Reciprocity on a wafer: the equilibrium state and the driven state

LECTURER: Take a model system: a dilute layer of one molecular fragment on a wafer at 600 K, bound in three forms A, B and C. Three first-order steps connect them:

step 1: A ⇌ B
step 2: B ⇌ C
step 3: A ⇌ C

Left to right counts as forward. Step s has forward rate f_s, backward rate b_s and net rate r_s = f_s − b_s, all per unit area. The gas supplies A and removes C through separate channels, which leave the rate constants of the three steps unchanged.

STUDENT: And the thermodynamic side?

LECTURER: Let n_i be the population of form i and n_i⁰ its value in a chosen equilibrium state at the same temperature. Put a_i = n_i/n_i⁰. The layer is taken as ideal, and at equilibrium the three chemical potentials are equal, so

μ_i = μ⁰ + kT ln a_i

with the same μ⁰ for all three. Here k is Boltzmann's constant, and affinities are counted per particle. The affinity of a step is the potential of its left side minus that of its right side:

X₁ = μ_A − μ_B, X₂ = μ_B − μ_C, X₃ = μ_A − μ_C = X₁ + X₂.

Two of them are independent. I take X₁ and X₂ as the basis. The dissipation r₁X₁ + r₂X₂ + r₃X₃ then equals J₁X₁ + J₂X₂ with

J₁ = r₁ + r₃, J₂ = r₂ + r₃.

J₁ is the net consumption of A by the steps, and J₂ is the net production of C.

STUDENT: Now the rates.

LECTURER: Detailed balance says that at equilibrium each step has equal forward and backward rates. Call this common value g_s, the exchange rate. First-order rates are proportional to the populations, hence

f₁ = g₁a_A, b₁ = g₁a_B
f₂ = g₂a_B, b₂ = g₂a_C
f₃ = g₃a_A, b₃ = g₃a_C.

For the model I assume g₁ = 3 × 10¹¹, g₂ = 2 × 10¹¹ and g₃ = 10¹¹ cm⁻² s⁻¹. Supply and removal hold a_A = 4 and a_C = 0.2. B is neither supplied nor removed, so its steady value follows from r₁ = r₂:

a_B = (g₁a_A + g₂a_C)/(g₁ + g₂) = 2.48.

You wanted the response of J₁ and J₂ to small changes of X₁ and X₂ about this driven state, with the population of B held fixed. Read out your attempt. It is wrong, and we mark it so.

WRONG ATTEMPT, BEGINNING

STUDENT: The populations are steady, so forward and backward rates balance in each step. The common rate is f_s, and it plays the part of the exchange rate. A small change therefore gives

δr_s = f_s δX_s/kT.

Adding the steps, with δX₃ = δX₁ + δX₂, I get

δJ₁ = [(f₁ + f₃) δX₁ + f₃ δX₂]/kT
δJ₂ = [f₃ δX₁ + (f₂ + f₃) δX₂]/kT.

The matrix is symmetric, as Onsager demands. Both cross coefficients are f₃/kT = 7.74 × 10¹² cm⁻² s⁻¹ eV⁻¹.

WRONG ATTEMPT, END

LECTURER: Test it. Remove one tenth of C and keep A and B as they are. What does your matrix say about J₁?

STUDENT: X₁ stays, and X₂ rises by kT ln(10/9). So J₁ rises by f₃ ln(10/9), which is 4.21 × 10¹⁰ cm⁻² s⁻¹.

LECTURER: Now look at J₁ = f₁ − b₁ + f₃ − b₃. Where does C enter?

STUDENT: In b₃, which is 2.00 × 10¹⁰ cm⁻² s⁻¹. If I removed all of C, J₁ would gain b₃. My matrix promises more than that for a tenth of C.

LECTURER: That is the symptom.

STUDENT: A tenth is a finite change. Couldn't the linearisation be to blame?

LECTURER: Remove a small fraction ε instead. To first order X₂ rises by ε kT, and your matrix gives a gain of ε f₃. The rate law gives ε b₃. The ratio f₃/b₃ does not depend on ε, so a smaller step does not cure it.

STUDENT: Then which line is at fault?

LECTURER: "Forward and backward rates balance in each step." Steadiness of B demands r₁ = r₂. It does not demand that either be zero. Here both equal 4.56 × 10¹¹ cm⁻² s⁻¹, and r₃ is 3.80 × 10¹¹ cm⁻² s⁻¹. Supply and removal make up the balance for A and C. With f_s ≠ b_s, no single exchange rate exists for the step, and your formula for δr_s loses its ground.

STUDENT: What replaces it?

LECTURER: Vary each one-way rate by itself. From the ideal potential, δa_i = a_i δμ_i/kT. For a step from i to j this gives

δr_s = (f_s δμ_i − b_s δμ_j)/kT.

With B held, δμ_B = 0, so δμ_A = δX₁ and δμ_C = −δX₂. Put that in.

STUDENT: Step 1 gives f₁ δX₁/kT. Step 2 gives b₂ δX₂/kT. Step 3 gives (f₃ δX₁ + b₃ δX₂)/kT. Together:

δJ₁ = [(f₁ + f₃) δX₁ + b₃ δX₂]/kT
δJ₂ = [f₃ δX₁ + (b₂ + b₃) δX₂]/kT.

My first column survives. In the second column, backward rates replace my forward ones.

LECTURER: Call these coefficients M_pq. Subtract the cross coefficients:

M₁₂ − M₂₁ = (b₃ − f₃)/kT = −r₃/kT.

The asymmetry is the net rate of the direct step, divided by kT.

STUDENT: You chose to hold B. Perhaps that choice spoils the symmetry, and holding A or C would restore it.

LECTURER: Try A. Now δμ_A = 0, δμ_B = −δX₁ and δμ_C = −δX₁ − δX₂. The coefficient of δX₂ in δJ₁ is b₃/kT. The coefficient of δX₁ in δJ₂ is (b₂ − f₂ + b₃)/kT. Their difference is r₂/kT. Holding C gives r₁/kT in the same way. In our driven state r₁, r₂ and r₃ all differ from zero, so none of the three choices gives a symmetric matrix.

STUDENT: So when may I use Onsager's symmetry?

LECTURER: Expand about equilibrium, where detailed balance supplies f_s = b_s = g_s. Then

δr_s = g_s (δμ_i − δμ_j)/kT,

and the change of each net rate depends on the affinity alone. Which form is held no longer matters. At equilibrium the affinities and net rates vanish, so near it r_s = g_s X_s/kT to first order. For the triangle:

J₁ = [(g₁ + g₃) X₁ + g₃ X₂]/kT
J₂ = [g₃ X₁ + (g₂ + g₃) X₂]/kT.

Both cross coefficients are g₃/kT = 1.93 × 10¹² cm⁻² s⁻¹ eV⁻¹.

STUDENT: A triangle has one shared step. Why should a larger network behave?

LECTURER: Let it obey mass action with ideal potentials and detailed balance. The ratio of forward to backward rate of step s is then exp(X_s/kT), so

r_s = b_s [exp(X_s/kT) − 1].

Near equilibrium b_s tends to the exchange rate g_s, and again r_s = g_s X_s/kT to first order. Write the step affinities in a basis of independent reactions, X_s = Σ_p c_sp X_p, where p labels the basis. Equal dissipation in both descriptions requires J_p = Σ_s c_sp r_s. Insert the linear rates:

J_p = Σ_q L_pq X_q, L_pq = Σ_s c_sp c_sq g_s/kT.

Exchanging p and q leaves the product c_sp c_sq unchanged. That is the reciprocity.

STUDENT: Symmetric, yes. But could such a matrix give negative dissipation?

LECTURER: Form the sum:

Σ_pq X_p L_pq X_q = Σ_s g_s X_s²/kT.

Each term is non-negative. The sum vanishes if every step affinity vanishes, and in no other case. When the steps span the basis, all X_p are then zero too, so L is positive definite. With rates in moles and affinities per mole, RT replaces kT.

STUDENT: In a steady reactor I think in routes, not in affinities. Does the symmetry carry over?

LECTURER: It does near equilibrium. Let σ_sp be the number of times step s runs forward in route p, counted negative when it runs backward. Steady intermediates give r_s = Σ_q σ_sq j_q, with j_q the rate of route q. The affinity of a route is Y_p = Σ_s σ_sp X_s. Insert X_s = kT r_s/g_s:

Y_p = Σ_q R_pq j_q, R_pq = kT Σ_s σ_sp σ_sq/g_s.

This resistance matrix is symmetric for the same reason.

STUDENT: Show me on the triangle, with B as the intermediate.

LECTURER: Route I is A → B → C, with σ = (1, 1, 0). Route II is the loop A → B → C → A, with σ = (1, 1, −1). Put w = 1/g₁ + 1/g₂. Then

R_I,I = kT w
R_I,II = R_II,I = kT w
R_II,II = kT (w + 1/g₃).

The loop returns to its start, so Y_II = X₁ + X₂ − X₃ = 0. It converts nothing overall, so j_I is the rate from A to C. Solving the two equations gives

j_I = [g₃ + g₁g₂/(g₁ + g₂)] Y_I/kT.

STUDENT: I'll check that against L. A steady B means J₁ = J₂, so g₁X₁ = g₂X₂. Then X₁ = g₂X₃/(g₁ + g₂), and J₁ = (g₁X₁ + g₃X₃)/kT gives the same bracket, because Y_I = X₃.

LECTURER: Good. Now state the size of your error in the driven layer.

STUDENT: With B held, the coefficient of δX₂ in δJ₁ is b₃/kT = 3.87 × 10¹¹ cm⁻² s⁻¹ eV⁻¹. I claimed 7.74 × 10¹². That is too large by the factor

f₃/b₃ = exp(X₃/kT) = 20.0,

at an affinity X₃ of 0.155 eV. My coefficient of δX₂ in δJ₂ is also too large, by the factor (f₂ + f₃)/(b₂ + b₃) = 14.9.

LECTURER: And the trial with a tenth of C removed?

STUDENT: J₁ rises by b₃/10, which is 2.00 × 10⁹ cm⁻² s⁻¹. I had predicted 4.21 × 10¹⁰, too large by a factor of 21.1. The cross coefficients in the driven state stand in the ratio M₂₁/M₁₂ = exp(X₃/kT), and this ratio becomes 1 when X₃ goes to zero.

The two cross coefficients start together at g₃/kT and separate as X₃ grows, M₂₁ upward and M₁₂ downward. They are plotted for B held during the small changes, at 600 K and g₃ = 10¹¹ cm⁻² s⁻¹. Along the axis ln a_A and ln a_C change in proportion to X₃, so that the curves pass through our driven state with a_A = 4 and a_C = 0.2.

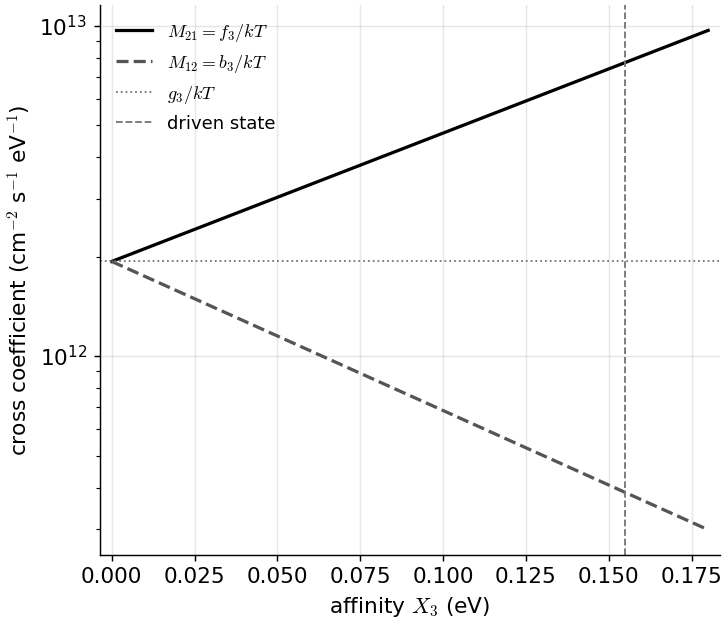

